CHARGE-CONJUGATION SYMMETRY IN FINITE BASES

1. Premises and conventions

Units: ħ = m = c = 1, with m the electron mass. Lengths are in units of ƛ = ħ/(mc) and energies in units of mc². The electron charge is −e, with e > 0. Energies include the rest energy. Matrices are written row by row; ᵀ is the transpose, * the complex conjugate, † the adjoint. Radial integrals run from 0 to ∞.

P1. One electron obeys h(V)ψ = Eψ, with

h(V) = α·p + β + V,   p = −i∇.   (1)

In 2×2 blocks, β = [[1, 0], [0, −1]] and α = [[0, σ], [σ, 0]], where σ are the Pauli matrices. The matrices α_x, α_y, α_z, β anticommute pairwise and square to 1. Of these, α_y is imaginary and the other three are real.

P2. The potential energy V = Z·V₁(r) is real, local, spherical and linear in the nuclear charge number Z, taken as a real parameter. Reversing Z reverses V. The free electron has Z = 0.

P3. Each angular channel has a finite basis of real, linearly independent pairs of radial functions. They do not depend on Z, vanish at r = 0 and at infinity, and give finite matrix elements. Levels come from the Rayleigh–Ritz equations.

P4. The vacuum charge density is half the charge density of the negative-energy states minus half that of the positive-energy states:

ρ = (e/2) Σ_n sgn(E_n) ψ_n†ψ_n,   with sgn 0 = 0.   (2)

2. The operator C

Let K₀ be complex conjugation. Define

C = UK₀,   U = iβα_y = [[0, iσ_y], [−iσ_y, 0]].   (3)

Since iσ_y = [[0, 1], [−1, 0]], U is real and symmetric. Also U² = −βα_yβα_y = 1. So C is antiunitary, C² = 1, and COC⁻¹ = UO*U for an operator O. Term by term:

• β is real and anticommutes with U, so it changes sign.
• α_x and α_z are real and commute with U, so they are unchanged.
• α_y is imaginary and anticommutes with U; the two signs cancel.
• p changes sign under K₀, and the real V does not.

Therefore

C h(V) C⁻¹ = −α·p − β + V = −h(−V).   (4)

If h(V)ψ = Eψ with E real, then h(−V)Cψ = −E·Cψ. Thus C reverses the energy and the potential together.

3. Radial form

A channel is labelled by a nonzero integer κ. Its total angular momentum is J = |κ| − 1/2, with projection μ. The orbital number is l = κ for κ > 0 and l = −κ − 1 for κ < 0, so κ(κ + 1) = l(l + 1). With Condon–Shortley phases and spin states |s⟩, s = ±1/2,

Ω(κ, μ) = Σ_s ⟨l, μ − s; 1/2, s | J, μ⟩ Y(l, μ − s) |s⟩.

For real P(r) and Q(r) write

ψ = (1/r) ( P Ω(κ, μ), iQ Ω(−κ, μ) ).   (5)

Define D(κ) = d/dr + κ/r. The spinor harmonics obey σ·r̂ Ω(κ, μ) = −Ω(−κ, μ) and σ·L Ω(κ, μ) = −(κ + 1)Ω(κ, μ), with L the orbital angular momentum. With σ·p = −i(σ·r̂)(∂/∂r − σ·L/r) these give

σ·p [(f/r) Ω(κ, μ)] = (i/r) [D(κ)f] Ω(−κ, μ).

Hence (1) acts on the pair (P, Q) as

h(κ, V) = [[1 + V, −D(−κ)], [D(κ), −1 + V]].   (6)

For functions that vanish at both ends, partial integration gives

⟨f | D(κ)g⟩ = −⟨D(−κ)f | g⟩,   (7)

so h(κ, V) is symmetric.

To apply C to (5), use three facts. First, Y(l, ν)* = (−1)^ν Y(l, −ν). Second, iσ_y|s⟩ = (−1)^(s + 1/2) |−s⟩. Third, reversing all projections multiplies the Clebsch–Gordan coefficient by (−1)^(l + 1/2 − J) = −sgn κ. Together,

iσ_y Ω(κ, μ)* = η Ω(κ, −μ),   η = sgn(κ)·(−1)^(μ − 1/2).

The phase for −κ is −η. Then (3) gives

Cψ = (iη/r) ( Q Ω(−κ, −μ), iP Ω(κ, −μ) ).   (8)

Up to a constant phase, C exchanges P and Q and reverses κ and μ. Let X = [[0, 1], [1, 0]] be this exchange. Swapping the rows and the columns of (6) gives the radial form of (4):

X h(κ, V) X = −h(−κ, −V).   (9)

4. The matrix problem

Let B(κ) be the span of the basis pairs y_a, with scalar product ∫(PP′ + QQ′) dr. The Rayleigh–Ritz equations are

Hx = E·Mx,   H_ab = ⟨y_a | h(κ, V) y_b⟩,   M_ab = ⟨y_a | y_b⟩.   (10)

H is real and symmetric, and M is positive definite. So there are real levels E_n and orthonormal eigenfunctions ξ_n = Σ_a x_an y_a = (P_n, Q_n), which span B(κ). Equation (10) says that (h − E_n)ξ_n is orthogonal to B(κ). The solutions therefore depend on the span, not on the basis chosen within it.

Lemma. The problem (−κ, −V) in the space X B(κ) has the levels −E_n and the eigenfunctions Xξ_n.

Proof. Take the pairs Xy_a as basis. X is symmetric and X² = 1, so M is unchanged. By (9),

⟨Xy_a | h(−κ, −V) Xy_b⟩ = −⟨y_a | h(κ, V) y_b⟩ = −H_ab.

The same coefficient vectors thus solve (10), with E reversed.

The channel −κ is, however, solved in its own space B(−κ). Call the basis closed under C if

X B(κ) = B(−κ).   (11)

Theorem. X maps a complete set of matrix eigenfunctions of (κ, V) onto one of (−κ, −V), with E → −E, if and only if (11) holds.

Proof. If (11) holds, the lemma describes the problem actually solved for −κ. Conversely, suppose the Xξ_n are a complete set of eigenfunctions for −κ. Then they span B(−κ). They also span X B(κ), so the two spaces coincide.

5. The vacuum density

The sum of Ω†Ω over μ is (2J + 1)/(4π) = |κ|/(2π), for either sign of κ. By (2) and (5), channel κ contributes

ρ(κ, Z; r) = e|κ| w(κ, Z; r)/(4πr²),   w = Σ_n sgn(E_n)(P_n² + Q_n²).   (12)

In terms of the basis pairs at the point r,

w = Σ_ab G_ab y_a·y_b,   G = Σ_n sgn(E_n) x_n x_nᵀ = sgn(M⁻¹H) M⁻¹.   (13)

The last form follows from M⁻¹H x_n = E_n x_n and Σ_n x_n x_nᵀ = M⁻¹. Each ξ_n is normalised, so ∫w dr is the number of positive levels minus the number of negative levels.

Now assume closure. The theorem pairs each state of (κ, Z) with a state of (−κ, −Z). The exchange X leaves P² + Q² unchanged, while sgn E is reversed. Hence

w(κ, Z; r) = −w(−κ, −Z; r).   (14)

Put k = |κ| and define the pair density ρ_k(Z; r) = ρ(k, Z; r) + ρ(−k, Z; r). Adding (14) for κ = k and κ = −k gives

ρ_k(−Z; r) = −ρ_k(Z; r),   and so ρ_k(0; r) = 0.   (15)

Under P1–P4 and (11), the vacuum density is odd in Z and vanishes for the free electron. This holds at each r > 0, for any basis size and for any finite sum of complete pairs ±k. If ρ_k has a power series in Z, its even orders vanish.

6. Three kinds of kinetic balance

At V = 0 the two rows of (6) give Q = D(κ)P/(1 + E) and P = D(−κ)Q/(1 − E). Set E = +1 in the first relation and E = −1 in the second. This defines the pairs

u(κ, f) = ( f, ½D(κ)f ),   v(κ, g) = ( ½D(−κ)g, g ).   (16)

Let f run over a finite function space F(κ), and g over a finite space F′(κ), such that P3 holds. Define three bases:

• Restricted kinetic balance (RKB): the pairs (f, 0) and (0, D(κ)f).
• Inverse kinetic balance (IKB): the pairs (D(−κ)g, 0) and (0, g).
• Dual kinetic balance (DKB): the pairs u(κ, f) and v(κ, g).

X turns the RKB pairs into (0, f) and (D(κ)f, 0). These are the IKB pairs of channel −κ with g = f. So C maps restricted onto inverse balance, provided that

F′(−κ) = F(κ) for both signs of κ.   (17)

By the lemma, the RKB pair density at Z is then minus the IKB pair density at −Z. The mean of the two densities is therefore odd in Z.

For DKB, (16) gives

X u(κ, f) = v(−κ, f),   X v(κ, g) = u(−κ, g).   (18)

So (17) implies closure. It is also necessary. By (7),

⟨u(κ, f) | v(κ, g)⟩ = ½⟨f | D(−κ)g⟩ + ½⟨D(κ)f | g⟩ = 0   (19)

for any f and g. A pair v(−κ, f) lying in B(−κ) therefore has no u part, and f belongs to F′(−κ). The same argument for u(−κ, g) shows that F′(κ) lies in F(−κ). Taken for both signs of κ, these inclusions are (17).

7. Gaussian bases

Span F(κ) by the N functions f_i = r^(l+1) exp(−ζ_i r²), with distinct positive exponents. For the channels −k and +k these are

a_i = r^k exp(−ζ_i r²),   b_i = r^(k+1) exp(−ζ_i r²).

Differentiation gives

D(−k)a_i = −2ζ_i b_i,   D(k)b_i = (2k + 1 − 2ζ_i r²) a_i.   (20)

Functions r^n exp(−ζr²) with different (n, ζ) are linearly independent. Two results follow.

RKB is not closed for any finite choice of exponents. Indeed B(k) contains (0, D(k)b_i), whose image under X has a term r^(k+2) exp(−ζ_i r²) in its upper component. The upper components in B(−k) carry the power r^k alone.

For DKB, span F′(κ) by Gaussians with the orbital number of −κ and the exponents of channel κ. By (17), this basis is closed if and only if κ and −κ share one list of exponents.

The free-electron matrices need the operator

A(κ) = −D(−κ)D(κ) = −d²/dr² + l(l + 1)/r²,

which acts as A(κ)f_j = [2(2l + 3)ζ_j − 4ζ_j² r²] f_j. Define S_ij = ⟨f_i | f_j⟩ and T_ij = ⟨D(κ)f_i | D(κ)f_j⟩, equal to ⟨f_i | A(κ)f_j⟩ by (7). With z = ζ_i + ζ_j, the Gaussian integrals give ⟨f_i | r²f_j⟩ = (2l + 3)S_ij/(2z) and

S_ij = Γ(l + 3/2)/(2z^(l + 3/2)),   T_ij = 2(2l + 3)(ζ_i ζ_j/z) S_ij.   (21)

Both are Gram matrices of independent functions. The eigenvalues t_n(κ) of Tx = t·Sx are therefore positive; number them in ascending order.

8. Free electron in restricted balance

From (6) and (7),

H = [[S, T], [T, −T]],   M = [[S, 0], [0, T]].   (22)

Let φ_n be the orthonormal functions in F(κ) that belong to the t_n. The functions χ_n = D(κ)φ_n/√t_n are orthonormal too. In the basis (φ_n, 0), (0, χ_n) the Hamiltonian splits into blocks [[1, √t_n], [√t_n, −1]]. Each block squares to 1 + t_n times the unit matrix and has zero trace. Its sign matrix is the block divided by √(1 + t_n). With (13),

E = ±ε_n,   ε_n = √(1 + t_n),   w = Σ_n (φ_n² − χ_n²)/ε_n.   (23)

Each channel is symmetric about E = 0, and ∫w dr = 0. The relation required by C is a different one: ε_n(k) = ε_n(−k).

Equal energies do not imply closure. Take N = 1 and k = 1. By (21), t = 3ζ for κ = −1 and t = 5ζ for κ = +1. Exponents in the ratio 5 : 3 give equal levels, although RKB is not closed.

With shared exponents the energies differ. By (20), g = D(−k)f maps F(−k) one-to-one onto F(k). Write A = A(−k). Then ‖g‖² = ⟨f | Af⟩ and D(k)g = −Af. The Cauchy–Schwarz inequality gives

‖D(k)g‖²/‖g‖² = ‖Af‖²/⟨f | Af⟩ > ⟨f | Af⟩/‖f‖².

It is strict because Af contains the power r^(k+2) and so is not a multiple of f. The outer expressions are the Rayleigh quotients for t(k) and t(−k). By the min–max theorem,

t_n(k) > t_n(−k), and so ε_n(k) > ε_n(−k), for each n.   (24)

The pair density does not vanish either. Let ζ₀ be the smallest shared exponent. At large r the leading term of w(k) + w(−k) is proportional to r^(2k+4) exp(−2ζ₀r²). By (20) it comes from the χ_n² of channel +k, which enter (23) with a minus sign. Its coefficient is nonzero, because the φ_n span F(k) and at least one contains ζ₀. The free RKB vacuum thus has a negative pair density at large r, with zero total charge.

9. Free electron in dual balance

Take shared exponents. Applying (6) at V = 0 to (16) gives

h u = ( f + ½A(κ)f, ½D(κ)f ),
h v = ( −½D(−κ)g, −g − ½A(−κ)g ).

Form the scalar products, using (7) and (19). Unprimed S and T belong to κ, primed ones to −κ:

M = [[S + T/4, 0], [0, S′ + T′/4]],
H = [[S + 3T/4, W], [Wᵀ, −S′ − 3T′/4]].   (25)

The coupling is W_ij = −¼⟨D(κ)f_i | A(−κ)g_j⟩. With (20) it becomes

W_ij(−k) = ½ζ_i T_ij(k),   W_ij(k) = −½ζ_j T_ij(k).   (26)

So W(k) = −W(−k)ᵀ. Exchanging the two blocks turns M(−k) into M(k) and H(−k) into −H(k), as the theorem requires.

On the span of the u, H − M = T/2 is positive definite. On the span of the v, H + M = −T′/2 is negative definite. By the min–max theorem, N levels lie above +1 and N below −1.

The sum of the levels is the trace of M⁻¹H. Since M is block diagonal, W drops out:

Σ_n E_n = Σ_n [γ(t_n(κ)) − γ(t_n(−κ))],   γ(t) = (4 + 3t)/(4 + t).   (27)

The function γ increases, so by (24) this sum is negative for κ = −k and positive for κ = +k. A single DKB channel is therefore not symmetric about E = 0. The symmetry holds between the two channels.

10. Numerical illustration

Take a free electron, k = 1, and N = 3 even-tempered exponents ζ_i = ζ₀q^i, with i = 0, 1, 2, shared by κ = −1 and κ = +1. The assumed basis parameters are ζ₀ = 0.25 ƛ⁻² and q = 4. Equations (21), (22), (25) and (26) give 6×6 matrices for each channel.

Levels from (10), in units of mc²:

n    RKB, κ = −1    RKB, κ = +1    DKB, κ = −1    DKB, κ = +1
6    4.5167    5.1480    4.9860    5.0647
5    2.2881    2.6336    2.4210    2.5830
4    1.2976    1.4789    1.3110    1.4730
3    -1.2976    -1.4789    -1.4730    -1.3110
2    -2.2881    -2.6336    -2.5830    -2.4210
1    -4.5167    -5.1480    -5.0647    -4.9860

Each RKB column is symmetric about zero, but the columns differ. The lowest positive level for κ = +1 exceeds that for κ = −1 by 0.181 mc², in accord with (24). Each DKB column is the other one reversed in order and sign. The DKB levels for κ = −1 sum to −0.403 mc², the value of (27).

Vacuum densities ρ(κ, 0; r) from (12) and (13), in units of e/ƛ³:

r/ƛ    RKB, κ = −1    RKB, κ = +1    RKB, sum    DKB, κ = −1    DKB, κ = +1
0.1    1.11    −1.75    −0.639    0.520    −0.520
0.5    0.0185    −0.0356    −0.0172    0.0105    −0.0105
1    0.00358    −8.59 × 10⁻⁴    0.00273    0.0161    −0.0161
2    2.83 × 10⁻⁴    0.00469    0.00497    0.00269    −0.00269

Restricted balance leaves a net vacuum charge density although no potential acts. In dual balance, with the same exponents and the same dimension, the two channels cancel at each radius, as (15) requires.

The step from (14) to (15) adds the densities of the channels κ = −1 and κ = +1, and the figure shows this sum as the radial charge density 4πr²ρ of the free vacuum, for the same three exponents with ζ₀ = 0.25 ƛ⁻² and q = 4. The two DKB channels are mirror images, so their sum is zero everywhere. The RKB sum, for which closure fails, encloses zero net area but changes sign with r and ends in the negative tail derived in Section 8.

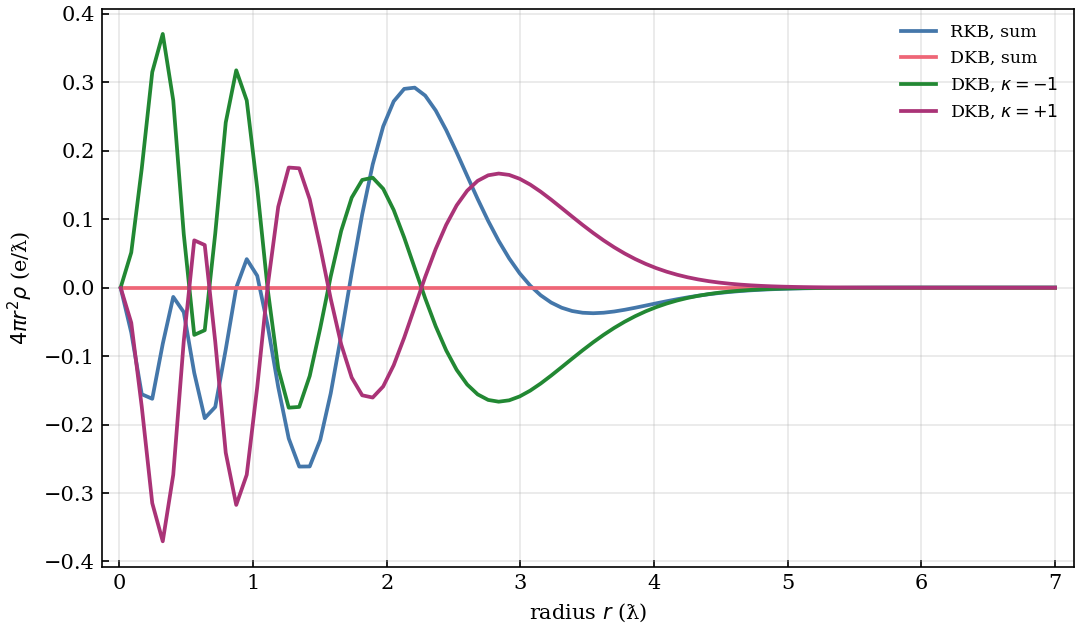

